# Recoil energy in a binary collision with inelastic loss

An ion of mass $M_1$ and kinetic energy $E$ strikes an atom of mass $M_2$ at rest. Part of the energy, $Q$, goes into electronic excitation. The kinetic energy $T$ of the struck atom after the collision is

$$
T=\frac{M_1M_2}{(M_1+M_2)^2}\,E\left[(1-f)^2+4f\sin^2\frac{\Theta}{2}\right],\qquad f=\sqrt{1-\frac{Q}{E_c}},\qquad E_c=\frac{M_2}{M_1+M_2}\,E .
$$

Here $\Theta$ is the scattering angle in the centre-of-mass frame. The derivation uses conservation of momentum and energy.

## Premises and conventions

1. The motion is non-relativistic, and the masses $M_1$ and $M_2$ are the same before and after the collision.
2. The two atoms form an isolated pair. Forces from neighbouring atoms are left out, and no electron or photon leaves the pair during the collision.
3. The interaction energy of the pair is zero at large separation, both before and after the collision.
4. $Q\ge 0$ is the total increase in the internal electronic energy of the two atoms. It does not matter how the two atoms share it.
5. $\Theta$, between $0$ and $\pi$, is the angle between the relative velocity before the collision and the relative velocity after it. It is treated as given.

The laboratory frame is the one in which the target is initially at rest. The incident velocity is $v\,\mathbf n_0$, with $\mathbf n_0$ a unit vector, so $E=\tfrac12M_1v^2$.

## Step 1: Separate the centre-of-mass motion

Let $\mathbf v_1$ and $\mathbf v_2$ be the laboratory velocities of ion and target. Define the centre-of-mass velocity and the relative velocity by

$$
\mathbf V=\frac{M_1\mathbf v_1+M_2\mathbf v_2}{M_1+M_2},\qquad \mathbf w=\mathbf v_1-\mathbf v_2 .
$$

Solving these two equations for the individual velocities gives

$$
\mathbf v_1=\mathbf V+\frac{M_2}{M_1+M_2}\mathbf w,\qquad
\mathbf v_2=\mathbf V-\frac{M_1}{M_1+M_2}\mathbf w .
$$

Insert them into the total kinetic energy. The terms in $\mathbf V\cdot\mathbf w$ cancel, which leaves

$$
\tfrac12M_1v_1^2+\tfrac12M_2v_2^2=\tfrac12(M_1+M_2)V^2+\tfrac12\mu w^2,\qquad \mu=\frac{M_1M_2}{M_1+M_2}.
$$

Before the collision, $\mathbf w=v\,\mathbf n_0$ and

$$
\mathbf V=\frac{M_1v}{M_1+M_2}\,\mathbf n_0 .
$$

The energy of relative motion is therefore

$$
E_c=\tfrac12\mu v^2=\frac{M_2}{M_1+M_2}\,E .
$$

## Step 2: Find the relative speed after the collision

The pair is isolated, so its total momentum is conserved and $\mathbf V$ does not change. The term $\tfrac12(M_1+M_2)V^2$ is then the same before and after, and the excitation energy must come from the relative motion. With $w'$ the final relative speed, energy conservation reads

$$
\tfrac12\mu v^2=\tfrac12\mu w'^2+Q .
$$

Dividing by $E_c=\tfrac12\mu v^2$ gives

$$
\frac{w'^2}{v^2}=1-\frac{Q}{E_c}=f^2,\qquad w'=fv .
$$

Since $w'^2$ cannot be negative, the collision requires $E_c\ge Q$. In terms of the laboratory energy, this condition is

$$
E\ge\left(1+\frac{M_1}{M_2}\right)Q .
$$

The threshold exceeds $Q$ because the kinetic energy of the centre-of-mass motion, $\tfrac12(M_1+M_2)V^2$, cannot be spent on excitation.

## Step 3: Return to the laboratory frame

After the collision the relative velocity is $\mathbf w'=fv\,\mathbf n$, where $\mathbf n$ is a unit vector with $\mathbf n\cdot\mathbf n_0=\cos\Theta$. The expression for $\mathbf v_2$ from Step 1 gives the target's final velocity:

$$
\mathbf v_2'=\mathbf V-\frac{M_1}{M_1+M_2}fv\,\mathbf n
=\frac{M_1v}{M_1+M_2}\,(\mathbf n_0-f\mathbf n).
$$

Its square contains

$$
|\mathbf n_0-f\mathbf n|^2=1+f^2-2f\cos\Theta .
$$

Use $\cos\Theta=1-2\sin^2(\Theta/2)$ to rewrite this as

$$
1+f^2-2f+4f\sin^2\frac{\Theta}{2}=(1-f)^2+4f\sin^2\frac{\Theta}{2}.
$$

The recoil energy is therefore

$$
T=\tfrac12M_2v_2'^2=\frac{M_2M_1^2v^2}{2(M_1+M_2)^2}\left[(1-f)^2+4f\sin^2\frac{\Theta}{2}\right].
$$

Replacing $\tfrac12M_1v^2$ by $E$ gives the stated result. Energy conservation in the laboratory frame then fixes the ion's final kinetic energy:

$$
E_1'=E-Q-T .
$$

## Step 4: Compare with the elastic collision

For $Q=0$, $f=1$ and the result reduces to the elastic recoil energy

$$
T_{\rm el}=\frac{4M_1M_2}{(M_1+M_2)^2}\,E\sin^2\frac{\Theta}{2}.
$$

At the same $E$ and $\Theta$, subtracting the two expressions gives

$$
T_{\rm el}-T=\frac{M_1M_2}{(M_1+M_2)^2}\,E\,(1-f)\left[4\sin^2\frac{\Theta}{2}-(1-f)\right].
$$

For $Q>0$ the factor $1-f$ is positive, so the sign depends on the square bracket. The loss lowers the recoil energy when $\Theta$ is larger than

$$
\Theta_x=2\arcsin\frac{\sqrt{1-f}}{2},
$$

and raises it when $\Theta$ is smaller. At $\Theta=0$ the recoil energy is not zero but

$$
T_0=\frac{M_1M_2}{(M_1+M_2)^2}\,E\,(1-f)^2 .
$$

The ion has lost forward momentum, and the target has taken it up.

Step 4 is illustrated here by the recoil energy $T$ against $\Theta$ for a phosphorus ion of 10 keV striking a silicon atom, without loss and with $Q=$ 2.5 keV and 4.5 keV. Each inelastic curve starts above the elastic one at $\Theta=0$ and crosses it at its own $\Theta_x$, which is 32° for the smaller loss and 52° for the larger. Beyond the crossing the loss lowers the recoil energy, most strongly in a head-on collision.

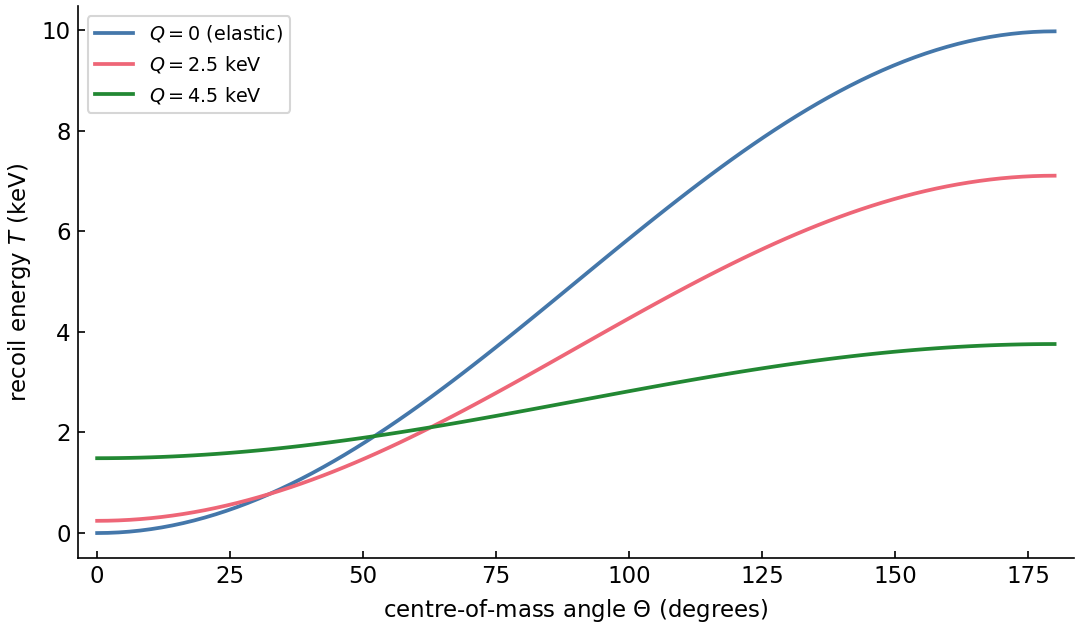

For small $Q/E_c$, expand $1-f=Q/(2E_c)+O(Q^2)$. With $M_1M_2E/(M_1+M_2)^2=M_1E_c/(M_1+M_2)$, the difference at fixed non-zero $\Theta$ becomes

$$
T_{\rm el}-T=\frac{2M_1}{M_1+M_2}\,Q\sin^2\frac{\Theta}{2}+O(Q^2).
$$

## Numerical illustration: phosphorus on silicon

Take a $^{31}$P ion of mass 30.974 amu and a $^{28}$Si atom of mass 27.977 amu. The ion energy is 10 keV, the excitation energy is $Q=$ 100 eV, and the chosen centre-of-mass angle is $\Theta=$ 60°.

**Available energy.** The energy of relative motion is $E_c=$ 4745.8 eV. It exceeds $Q$, so the collision is allowed. The laboratory threshold for this $Q$ is 210.7 eV.

**Speed ratio.** The relative speed falls by the factor $f=$ 0.9894.

**Energies after the collision.**

| Quantity | Value (eV) |
|---|---:|
| Recoil energy $T$ | 2467.4 |
| Final ion energy $E_1'$ | 7432.6 |
| Excitation energy $Q$ | 100.0 |
| Elastic recoil energy $T_{\rm el}$ at the same $\Theta$ | 2493.5 |

The first three rows add up to the incident energy. The loss lowers the recoil energy by 26.1 eV, while the first-order formula gives 26.3 eV. The chosen angle lies above the crossover angle $\Theta_x=$ 5.90°, which agrees with the sign of the change. At $\Theta=0$ the recoil energy would be 0.280 eV.

**Check in the laboratory frame.** Let $\varphi$ be the angle between the recoil and the incident direction. From $\mathbf v_2'$ in Step 3,

$$
\cos\varphi=\frac{1-f\cos\Theta}{\sqrt{1+f^2-2f\cos\Theta}},
$$

which gives $\varphi=$ 59.47°. Let $y$ be the recoil momentum divided by the incident momentum. Momentum conservation makes the squared final ion momentum, in units of the squared incident momentum, equal to $1-2y\cos\varphi+y^2$. Energy conservation, divided by $E$, then becomes

$$
1-\frac{Q}{E}=1-2y\cos\varphi+y^2+\frac{M_1}{M_2}y^2 ,
$$

or

$$
\left(1+\frac{M_1}{M_2}\right)y^2-2y\cos\varphi+\frac{Q}{E}=0 .
$$

The half-sum of the two roots is $M_2\cos\varphi/(M_1+M_2)$. Step 3 gives $y=M_2|\mathbf n_0-f\mathbf n|/(M_1+M_2)$, which exceeds this half-sum when $f>\cos\Theta$. That condition holds here, so the larger root applies: $y=$ 0.4721. The recoil energy $T=(M_1/M_2)\,y^2E$ is then 2467.4 eV, in agreement with the table.